# Antisite disorder under a beam: limits and scaling

Take a 1:1 compound AB with every site occupied. Its antisite fraction $a$ is the fraction of sites holding the wrong host species. Four premises define the model:

- Each site is refilled at rate $p=sJ$, with cross-section $s$ and ion flux $J$.
- A refill is A or B with probability 1/2 each, whatever was there before. Implanted atoms on host sites are left out.
- Thermal reordering removes each antisite at rate $g$.
- $s$, $J$ and $g$ are positive constants, and $a(0)=0$.

**Predict:** at what rate do refills change $a$?

Correct sites turn wrong at rate $p(1-a)/2$, and wrong sites turn correct at rate $pa/2$. The difference is $p(1/2-a)$. With reordering,

$$\frac{da}{dt}=\frac p2-(p+g)a,\qquad a(t)=\frac{p}{2(p+g)}\left[1-e^{-(p+g)t}\right].$$

## Two groups suffice

**Predict:** how many dimensionless groups can $s,J,g,t$ form?

Four quantities in two dimensions, length and time, give two groups: $x=sJt$ (scaled fluence) and $r=g/(sJ)$. Then

$$a=\frac{1-e^{-(1+r)x}}{2(1+r)}=\frac12\int_0^x e^{-(1+r)u}\,du .$$

The integrand falls as $r$ rises. At fixed fluence, a higher flux therefore leaves more disorder.

## Regimes and leading corrections

**Predict:** which limits retain an exponential?

Expand $a(t)$ in the varied quantity, holding the others fixed. Define $h(y)=1-e^{-y}$ and $k(y)=1-(1+y)e^{-y}$.

| Varied | Small value | Large value |
|---|---|---|
| $t$ | $\frac{pt}{2}-\frac{p(p+g)t^2}{4}$ | $\frac{p}{2(p+g)}\left[1-e^{-(p+g)t}\right]$ |
| $s$ or $J$, through $p$ | $\frac{p}{2g}h(gt)-\frac{p^2}{2g^2}k(gt)$ | $\frac12-\frac{g}{2p}$ |
| $g$ | $\frac12h(pt)-\frac{g}{2p}k(pt)$ | $\frac{p}{2g}-\frac{p^2}{2g^2}$ |

## Crossovers

Define a crossover as the point where the two leading terms are equal:

$$t_c=\frac1{p+g},\qquad p_c=\frac{g}{h(gt)},\qquad g_c=\frac{p}{h(pt)}.$$

At fixed time, $p_c$ gives $J_c=p_c/s$ and $s_c=p_c/J$.

**Predict:** does $J_c$ stay the same if fluence is fixed instead?

No. Now $x$ is fixed and $r$ varies. The leading terms $h(x)/2$ at small $r$ and $1/(2r)$ at large $r$ meet at $r=1/h(x)$, so

$$J_c^{\text{fluence}}=\frac gs\,h(x).$$

## Numbers for a model compound

Consider a GaAs-type model compound under a silicon beam at 300 K. Assume $s=$ 10⁻¹⁴ cm² and $g=$ 0.03 s⁻¹. The flux is 10¹² cm⁻² s⁻¹ and the exposure lasts 20 s. The results belong to this model.

- Groups: $x=$ 0.200 and $r=$ 3.
- Antisite fraction: 0.0688, against a long-time value of 0.125.
- Time crossover: 25 s.
- Reordering crossover: $g_c=$ 0.0552 s⁻¹.
- Cross-section crossover at fixed time: 6.65 × 10⁻¹⁴ cm².
- Flux crossover: 6.65 × 10¹² cm⁻² s⁻¹ at fixed time, but 5.44 × 10¹¹ cm⁻² s⁻¹ at fixed fluence.

The chosen flux lies between the last two values. It is below the crossover at fixed time and above it at fixed fluence.

Flux $J$ is varied in the plot of $a$, with $s$ and $g$ as above and either the time held at 20 s or the scaled fluence at $x=$ 0.200. Both curves rise in proportion to $J$ at low flux and bend over around their marked crossovers, towards 1/2 at fixed time but only $h(x)/2$ at fixed fluence. They cross at the chosen flux, 10¹² cm⁻² s⁻¹, where the two conditions describe the same exposure.

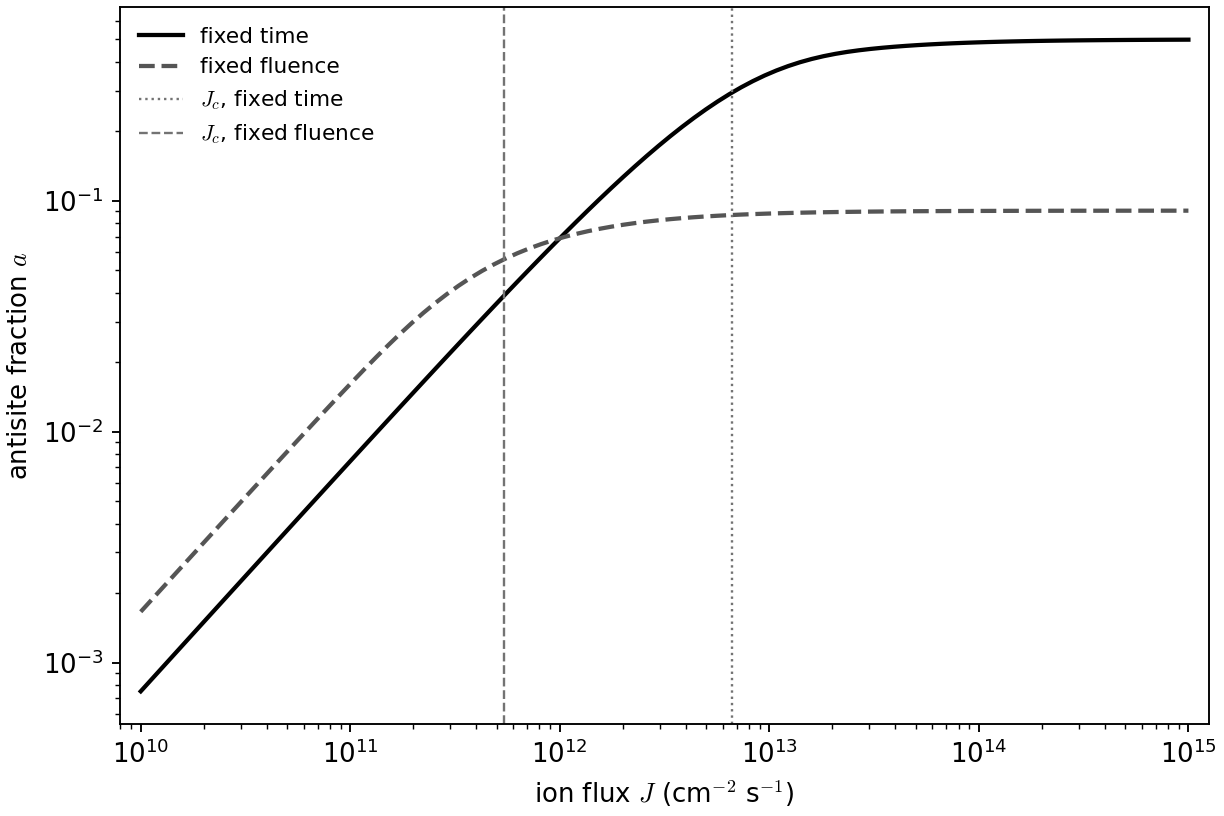

**Predict:** make the flux ten times larger and the exposure ten times shorter. What happens to $a$?

Here $x$ is unchanged and $r$ falls tenfold, so $a$ rises from 0.0688 to 0.0881. With $r\to0$ at this fluence, the limit is $h(x)/2=$ 0.0906.